# First passage to an absorbing plane: the Lévy–Smirnov and inverse Gaussian densities

## The problem

**Lecturer:** A particle starts at a distance $x_0>0$ from a plane and moves in the half-space $x>0$. It has a constant diffusion coefficient $D$ and a constant drift velocity $v$, which we count positive *toward* the plane. Its distance from the plane obeys the Langevin equation

$$dX=-v\,dt+\sqrt{2D}\,dW,\qquad X(0)=x_0,$$

where $W$ is a Wiener process with zero mean and variance $t$. The particle is removed at the first time $\theta$ at which $X=0$.

**Student:** It moves in three dimensions. What entitles you to drop two of them?

**Lecturer:** We take the plane to be infinite and to absorb equally everywhere, so the lateral coordinates enter neither the equation for $X$ nor the rule for stopping. Define the survival probability $S(t)=\mathrm{Prob}(\theta>t)$, the first-passage density $f=-dS/dt$, and the total hitting probability $H=\int_0^\infty f\,dt=1-S(\infty)$. I claim that

$$f(t)=\frac{x_0}{\sqrt{4\pi Dt^3}}\,\exp\left[-\frac{(x_0-vt)^2}{4Dt}\right] \tag{1}$$

for either sign of $v$. For $v=0$ this is the Lévy–Smirnov density, and for $v>0$ it is the inverse Gaussian density. We shall derive it once from a differential equation and once by counting paths.

## First route: the Fokker–Planck equation and an image

**Lecturer:** Let $\rho(x,t)\,dx$ be the probability that the particle has not yet been removed and lies within $dx$ of $x$. Its current along $+x$ is $J=-v\rho-D\,\partial_x\rho$, and conservation of probability gives

$$\partial_t\rho=v\,\partial_x\rho+D\,\partial_x^2\rho. \tag{2}$$

We impose $\rho(x,0)=\delta(x-x_0)$, decay at large $x$, and $\rho(0,t)=0$.

**Student:** The last condition bothers me. You want particles to arrive at the plane, and you begin by demanding that there be none there.

**Lecturer:** Arrival is measured by the current, which can be finite where the density is zero, provided the density has a slope. This route takes as a premise the theorem that a diffusion with continuous paths, stopped at first contact, has a density that vanishes on the boundary. The second route will do without it.

Start by removing the drift. Put

$$\rho=\exp\left[-\frac{v(x-x_0)}{2D}-\frac{v^2t}{4D}\right]\psi(x,t). \tag{3}$$

On substitution in (2), the terms in $\partial_x\psi$ have the coefficient $v-v=0$. The terms in $\psi$ have the coefficient $-v^2/4D$ on the left and $-v^2/2D+v^2/4D$ on the right, so they cancel too. What remains is $\partial_t\psi=D\,\partial_x^2\psi$. The exponential equals one at $x=x_0$, $t=0$ and has no zeros, so $\psi$ has the same initial and boundary values as $\rho$.

On the whole line, a unit source at the origin spreads into

$$G(x,t)=\frac{1}{\sqrt{4\pi Dt}}\,e^{-x^2/4Dt}.$$

Place such a source at $x_0$ and a negative one at $-x_0$:

$$\psi=G(x-x_0,t)-G(x+x_0,t). \tag{4}$$

Since $G$ is even in $x$, this vanishes on the plane. The negative source lies outside the half-space, so the initial condition holds inside it.

**Student:** That is a guess that happens to fit. Why should there be no other solution?

**Lecturer:** Any solution that vanishes at $x=0$ can be continued as an odd function to the whole line. There it solves the diffusion equation with those two sources as initial data, and the uniqueness theorem for solutions that decay at infinity identifies it with (4). Now insert (4) in (3) and complete the squares:

$$\rho=G(x-x_0+vt,\,t)-e^{vx_0/D}\,G(x+x_0+vt,\,t). \tag{5}$$

**Student:** For $v>0$ the image outweighs the real source. Can't your probability turn negative?

**Lecturer:** Read it in the form (3). For $x>0$ we have $|x-x_0|<x+x_0$, so the first Gaussian in (4) exceeds the second, and the factor in front is positive.

Next integrate (2) over the half-space. With $S=\int_0^\infty\rho\,dx$, this gives $f=-J(0,t)=D\,\partial_x\rho|_{x=0}$.

**Student:** Then the drift current $-v\rho$ contributes nothing at the plane. How can $f$ depend on $v$?

**Lecturer:** Through the slope. Each term of (4) contributes $x_0G(x_0,t)/2Dt$ to $\partial_x\psi$ at $x=0$, and (3) multiplies the sum by a factor that contains $v$:

$$f=D\,e^{vx_0/2D-v^2t/4D}\,\frac{x_0}{Dt}\,G(x_0,t)=\frac{x_0}{t}\,G(x_0-vt,\,t).$$

That is (1). Integrating each Gaussian in (5) over $x>0$ gives the survival probability,

$$S(t)=\frac12\operatorname{erfc}\frac{vt-x_0}{\sqrt{4Dt}}-\frac12\,e^{vx_0/D}\operatorname{erfc}\frac{vt+x_0}{\sqrt{4Dt}}, \tag{6}$$

where $\operatorname{erf}y=(2/\sqrt\pi)\int_0^y e^{-w^2}dw$ and $\operatorname{erfc}=1-\operatorname{erf}$.

### Peak, mean and hitting probability

**Lecturer:** The density (1) tends to zero at both short and long times. Setting $d\ln f/dt=-3/2t+x_0^2/4Dt^2-v^2/4D$ to zero gives $v^2t^2+6Dt-x_0^2=0$, whose single positive root is the most probable time,

$$t_{\rm p}=\frac{x_0^2}{3D+\sqrt{9D^2+v^2x_0^2}}. \tag{7}$$

Without drift, (1), (6) and (7) become

$$f=\frac{x_0\,e^{-x_0^2/4Dt}}{\sqrt{4\pi Dt^3}},\qquad S=\operatorname{erf}\frac{x_0}{\sqrt{4Dt}},\qquad t_{\rm p}=\frac{x_0^2}{6D}. \tag{8}$$

Here $S\to0$, so arrival is certain. But $tf$ falls off as $t^{-1/2}$, so the mean time is infinite.

**Student:** The particle arrives with probability one, the peak is at a finite time, and yet the average wait is infinite?

**Lecturer:** Stop the clock at a time $t$ if the particle has not arrived. The mean reading is $\int_0^t S\,dt'$. At long times (8) gives $S\simeq x_0/\sqrt{\pi Dt}$, so this mean grows as $2x_0\sqrt{t/\pi D}$. The surviving fraction goes to zero, but too slowly for its integral to converge.

For $v>0$, both arguments in (6) tend to $+\infty$, so $S\to0$ and $H=1$. The identity $\int_0^\infty f\,dt=1$ then holds for every positive $v$. We may differentiate it under the integral sign, because $f$ now decays exponentially at long times. From (1),

$$\partial_vf=\frac{x_0-vt}{2D}\,f,\qquad \partial_v^2f=\left[\frac{(x_0-vt)^2}{4D^2}-\frac{t}{2D}\right]f.$$

Both must integrate to zero. With angle brackets for averages, the first gives $\langle x_0-v\theta\rangle=0$ and the second gives $\langle(x_0-v\theta)^2\rangle=2D\langle\theta\rangle$. Hence

$$\langle\theta\rangle=\frac{x_0}{v},\qquad \operatorname{Var}\theta=\frac{2Dx_0}{v^3}. \tag{9}$$

**Student:** Reverse the drift and your mean is negative.

**Lecturer:** The derivation of (9) used $H=1$. For $v<0$, both arguments in (6) tend to $-\infty$, where $\operatorname{erfc}$ tends to 2. Then $S(\infty)=1-e^{vx_0/D}$, and

$$H=e^{-|v|x_0/D}\qquad(v<0). \tag{10}$$

The remaining probability belongs to paths that escape. Moreover, $(x_0+|v|t)^2=(x_0-|v|t)^2+4x_0|v|t$, so (1) for drift away equals $H$ times (1) for drift toward the plane at the same speed. Among the particles that do arrive, the distribution of times is therefore the same for both directions, with mean $x_0/|v|$.

## Second route: counting hops

**Student:** All of that rests on the boundary condition. Can you reach (1) with no differential equation and no image?

**Lecturer:** Put the particle on sites spaced by $a$, starting $m=x_0/a$ sites from the plane, with $m$ a positive integer. After each interval $\tau$ it hops one site, independently of its earlier hops. It goes toward the plane with probability $p=(1+\epsilon)/2$ and away with probability $q=(1-\epsilon)/2$, where $|\epsilon|<1$. Choose

$$\tau=\frac{a^2}{2D},\qquad \epsilon=\frac{va}{2D}. \tag{11}$$

The mean advance per unit time is then $\epsilon a/\tau=v$. The variance gained per unit time is $a^2(1-\epsilon^2)/\tau$, which tends to $2D$ as $a\to0$.

Let $s_j$ be the net number of sites gained toward the plane after $j$ hops, and ignore the absorption for the moment. To have $s_n=m$ takes $k=(n+m)/2$ hops toward the plane and $n-k$ away, so $n\ge m$ and $n-m$ is even. There are $\binom nk$ such sequences, each of probability $p^kq^{n-k}$.

**Student:** But that count includes sequences that touched the plane earlier. To throw them out you will need your mirror again.

**Lecturer:** We can rotate the sequences instead. Take one of them and repeat it periodically into the past and the future, so that $s_{j+n}=s_j+m$ for every integer $j$. Call $j$ a *record* if $s_j>s_i$ for all $i<j$.

The sum tends to $-\infty$ in the past and to $+\infty$ in the future, and it rises one level at a time. Each integer level therefore has one record, the index at which it is first reached. If level $\ell$ has its record at $j$, then level $\ell+m$ has its record at $j+n$. So the records repeat with period $n$, and each period contains $m$ of them.

Now consider the cyclic shift made of hops $j-n+1,\dots,j$. It starts at level $s_j-m$, and it is a first passage at its last hop if $s_j$ exceeds all of $s_{j-n},\dots,s_{j-1}$. Each still earlier sum lies below one of these by a multiple of $m$, so this condition is equivalent to $j$ being a record. Of the $n$ cyclic shifts, $m$ are first passages.

**Student:** Some shifts coincide if the sequence has a shorter period. Aren't you counting those twice?

**Lecturer:** Count pairs consisting of a sequence and a shift, coincident or not. Taken sequence by sequence, there are $m\binom nk$ pairs that produce a first passage. Each of the $n$ shifts maps the set of sequences one-to-one onto itself, so taken shift by shift, the number of such pairs is $n$ times the number of first-passage sequences. Equating the two counts gives the probability of first arrival at hop $n$:

$$F_n=\frac mn\,\mathrm{Prob}(s_n=m)=\frac mn\binom nk p^kq^{n-k}. \tag{12}$$

### The continuum limit

**Lecturer:** Let $a\to0$ at fixed $x_0$, $D$, $v$ and $t=n\tau$. Write $u=m/n=x_0a/2Dt$, so that $k=n(1+u)/2$. Both $k$ and $n-k$ grow without bound, and Stirling's formula gives

$$\binom nk p^kq^{n-k}\simeq\sqrt{\frac{2}{\pi n(1-u^2)}}\;e^{-nI},$$

$$I=\frac{1+u}{2}\ln\frac{1+u}{1+\epsilon}+\frac{1-u}{2}\ln\frac{1-u}{1-\epsilon}.$$

Both $u$ and $\epsilon$ are proportional to $a$, and $I$ is unchanged when both change sign. Expanding the logarithms therefore gives $I=(u-\epsilon)^2/2+O(a^4)$. Since $n$ grows as $a^{-2}$, the remainder drops out of $nI$. With $na^2=2Dt$ and $n\epsilon a=vt$,

$$nI\to\frac{(m-n\epsilon)^2}{2n}=\frac{(x_0-vt)^2}{4Dt}.$$

**Student:** So I divide $F_n$ by $\tau$ to get a density, and I find twice your formula.

**Lecturer:** Arrivals occur at every second hop, because $n-m$ must be even. Each $F_n$ belongs to an interval $2\tau$:

$$\frac{F_n}{2\tau}\to\frac{x_0}{t\sqrt{2\pi na^2}}\,e^{-(x_0-vt)^2/4Dt}=\frac{x_0}{\sqrt{4\pi Dt^3}}\,e^{-(x_0-vt)^2/4Dt}.$$

This is (1) again. The convergence is uniform on closed, bounded intervals of positive time, so sums of $F_n$ over such intervals tend to integrals of $f$. The peak (7) follows from (1) as before.

**Student:** You took the hitting probability and the moments from (6), though, and (6) came from the image.

**Lecturer:** Then we get them from the hops as well. For $0<z<1$, let $g(z)$ be the sum of $z^nF_n$ for a start one site from the plane. A passage across $m$ sites consists of $m$ successive, independent passages across one site, so its generating function is $g^m$. From one site away, the first hop either ends the walk or leaves two sites to cross:

$$g=pz+qzg^2.$$

The quadratic $qzg^2-g+pz$ is positive at $g=0$ and negative at $g=1$. Since $g<1$, we need its smaller root,

$$g(z)=\frac{1-\sqrt{1-(1-\epsilon^2)z^2}}{(1-\epsilon)z}. \tag{13}$$

Put $z=e^{-\sigma\tau}$ with $\sigma>0$, which makes $g^m$ the Laplace transform of the distribution of arrival times. By (11), the quantity under the root is $a^2(v^2+4D\sigma)/4D^2+O(a^4)$. Thus $\ln g=a\,(v-\sqrt{v^2+4D\sigma})/2D+O(a^2)$, and $g^m$ tends to

$$\tilde f(\sigma)=\exp\left[\frac{x_0}{2D}\left(v-\sqrt{v^2+4D\sigma}\right)\right]. \tag{14}$$

By the continuity theorem for Laplace transforms, this is the transform of the limiting distribution. It vanishes as $\sigma\to\infty$, so no probability collects at $t=0$, and $\tilde f=\int_0^\infty e^{-\sigma t}f\,dt$.

Letting $\sigma\to0$ gives $H=\exp[x_0(v-|v|)/2D]$, which is one for $v\ge0$ and (10) for $v<0$. For $v>0$,

$$\ln\tilde f=-\frac{x_0}{v}\,\sigma+\frac{2Dx_0}{v^3}\,\frac{\sigma^2}{2}+\dots,$$

and the first two cumulants are the mean and variance in (9). For $v=0$, $\tilde f=e^{-x_0\sqrt{\sigma/D}}$ has an infinite slope at $\sigma=0$, so the mean is infinite. In that case the substitution $w=x_0/\sqrt{4Dt'}$ turns $S=\int_t^\infty f\,dt'$ into $(2/\sqrt\pi)\int_0^{x_0/\sqrt{4Dt}}e^{-w^2}dw$, the error function in (8).

## What each route assumes

**Student:** The two answers agree, but couldn't they share a premise that is wrong for the system I care about?

**Lecturer:** They share the model, so their agreement checks the mathematics within it. Both take a sharp starting position, motion without memory, and $D$ and $v$ that are constant in space and time. Both take a single fixed plane that captures at first contact, with an unbounded medium behind the particle.

The first route adds continuous paths, the Fokker–Planck equation and the condition $\rho(0,t)=0$. Constant coefficients let (3) remove the drift, and the reflection symmetry of the remaining equation lets one image satisfy the boundary condition. In return we get the positions of the survivors, (5), as well as the arrival times.

**Student:** Suppose the plane captures at a finite rate, or the layer has a second absorbing face.

**Lecturer:** A finite capture velocity $\kappa$ means that the current into the plane is $-J=v\rho+D\,\partial_x\rho=\kappa\rho$ at $x=0$. Our solution has zero density and a positive slope there, so it satisfies this condition for no finite $\kappa$. It is also positive at every $x>0$, so it cannot satisfy an absorbing condition on a second plane. Each of these is a different boundary-value problem.

The second route imposes no condition on a density. Its counting step uses two facts: cyclic shifts of a sequence are equally probable, and no hop toward the plane skips a site. Hops away from the plane may span any whole number of sites, and $F_n=(m/n)\,\mathrm{Prob}(s_n=m)$ still holds.

**Student:** Why should skipping matter in one direction and not in the other?

**Lecturer:** A hop that skips a site toward the plane can leave a level without a record. Take $m=1$, let hops toward the plane span two sites, and count a crossing as capture. Then $F_1=p$, while $\mathrm{Prob}(s_1=1)=0$.

Beyond the counting, the binomial form of (12) and the generating function (13) use independent nearest-neighbour hops at fixed intervals. The passage to (1) uses the scaling (11) with $m$ and $n$ tending to infinity. The bias must shrink with the spacing, since at fixed $\epsilon$ and $D$ the velocity $2D\epsilon/a$ would diverge.

**Student:** Then at a finite spacing the two routes describe different processes.

**Lecturer:** They do. The hopping particle cannot arrive before $m\tau=x_0a/2D$, whereas (1) is positive for every $t>0$. For $\epsilon>0$, differentiating (13) at $z=1$ gives a mean of $g'=1/\epsilon$ hops per site crossed and a variance of $g''+g'-g'^2=(1-\epsilon^2)/\epsilon^3$. Multiply these by $m\tau$ and $m\tau^2$. The mean time is $x_0/v$ at any spacing, and the variance is that of (9) times $1-\epsilon^2$.

## A mobile ion in a model oxide

**Student:** What do these differences amount to for an ion moving toward an interface that traps it?

**Lecturer:** Model a gate oxide as a half-space whose interface traps at first contact. A single ion with one positive elementary charge $Q$ starts at $x_0=$ 10 nm. The temperature is $T=$ 500 K, and we assume $D=$ 1 nm²/s. The force on the ion is taken to be that of a uniform field of magnitude $E=$ 0.01 V/nm normal to the interface. The results belong to this model.

Compared with no drift, where the density has a $t^{-3/2}$ tail and an infinite mean, drift in either direction cuts off the late arrivals exponentially. The figure shows (1) on logarithmic axes for $x_0=$ 10 nm and the assumed $D=$ 1 nm²/s, with $v=0$ and with the speed $|v|=$ 0.232 nm/s that we obtain from the field below. The curve for drift away is the curve for drift toward the interface times $H=$ 0.0982, so both peak at 14.7 s and give the same mean time among arrivals, 43.1 s.

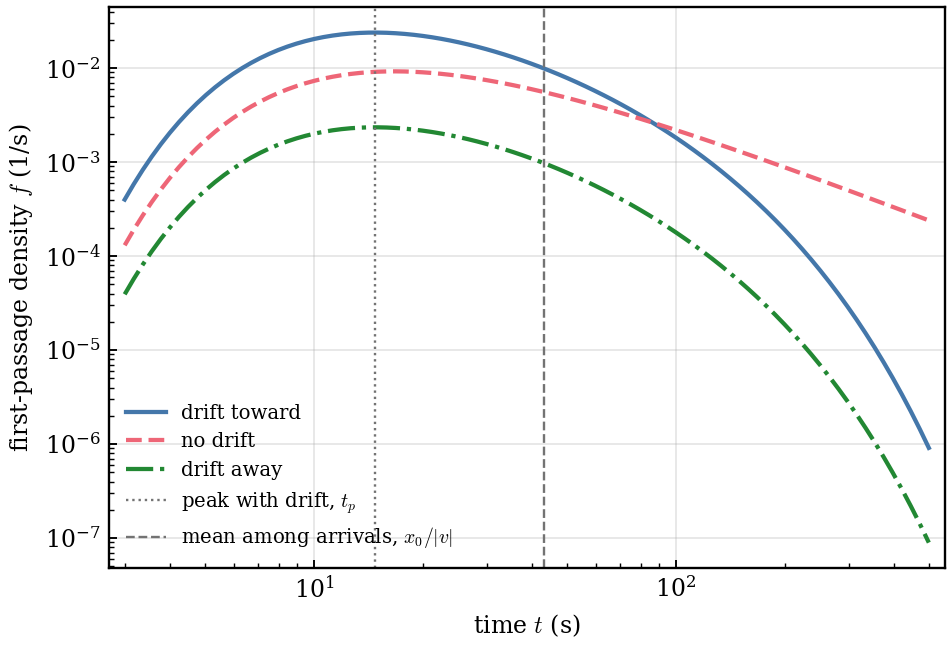

For a bath in equilibrium and a drift linear in the force, the Einstein relation gives $|v|=QED/k_BT=$ 0.232 nm/s, with $k_B$ the Boltzmann constant. Then $|v|x_0/D=QEx_0/k_BT=$ 2.32. So (10) is the Boltzmann factor of the work needed to reach the interface against the field. Equations (6) to (10) give:

| Quantity | Drift toward | No drift | Drift away |
|---|---|---|---|
| Hitting probability | 1 | 1 | 0.0982 |
| Probability of capture within 60 s | 0.787 | 0.361 | 0.0773 |
| Most probable arrival time (s) | 14.7 | 16.7 | 14.7 |
| Mean time among arrivals (s) | 43.1 | infinite | 43.1 |
| Standard deviation among arrivals (s) | 40.0 | undefined | 40.0 |

**Student:** And if that ion hops?

**Lecturer:** Assume $m=$ 20 sites between the start and the interface, so that $a=$ 0.500 nm and $\tau=$ 0.125 s. For drift toward the interface, $\epsilon=$ 0.0580, and the variance is 0.9966 times the continuum value. At hop 120, which is $t=$ 15 s, the ratio of $F_n/2\tau$ from (12) to $f$ from (1) is 1.0051. With a tenth of that spacing and the same $x_0$, $D$, $v$ and $t$, the ratio is 1.00005.